When a tracer runs down grain boundaries and leaks sideways into the grains, the deep tail of its profile reveals the triple product $P=s\,\delta D_b$ (segregation factor, boundary width, boundary diffusivity), provided the lattice diffusivity is known. Fisher's approximation makes log concentration linear in depth $y$; Le Claire's makes it linear in $y^{6/5}$. Here both are tested against Whipple's exact solution for a model polycrystal, with the same $P$ put into all three.

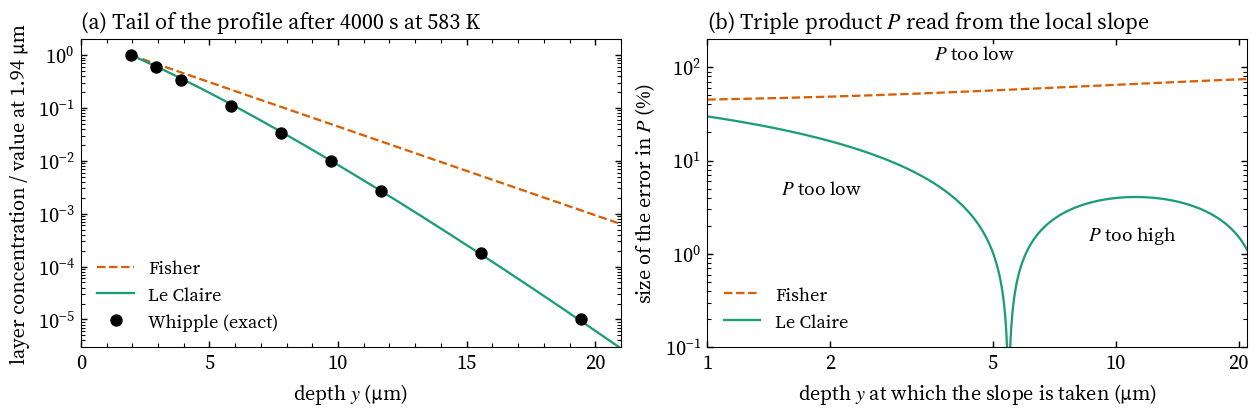

**1. Compare slopes, not heights.** All the profiles in (a) are scaled to meet at 1.94 µm, so agreement there is imposed. What carries $P$ is the steepness. The black points drop from $10^{-2}$ to $10^{-5}$ between about 9.7 and 19.4 µm: three decades in 9.7 µm. The dashed line needs about 17.9 µm for three decades.

**2. Turn the slope into an error.** In Fisher's formula $P\propto 1/\text{slope}^2$, so an analyst who fits a straight line to those points obtains

$$\frac{P_\text{Fisher}}{P_\text{true}}\approx\left(\frac{9.7}{17.9}\right)^2\approx 0.29,$$

about 70% too low. Check this in (b) near 15 µm, the middle of the interval. Going deeper makes it worse: the points keep bending down, while Fisher's line cannot.

**3. Distrust good overlap on a tall log axis.** In (a) the teal curve seems to pass through every point. Yet at 2 µm, panel (b) gives it an error of roughly 16%. A small mismatch in slope vanishes on an axis spanning more than five decades.

**4. Read the dip as a sign change.** Panel (b) plots the *size* of the error, and a logarithmic axis has no zero. The plunge near 5.5 µm is where Le Claire's result passes from too low to too high. It is a cancellation at one depth, not a region of special accuracy. The useful feature is the low hump to its right: from the dip to the edge of the plot, the error stays near 4% or below.

**5. Don't extrapolate the last descent.** Near 20 µm the teal curve is falling again. That could be convergence or the approach to another sign change; the plotted range cannot decide.

Cost: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
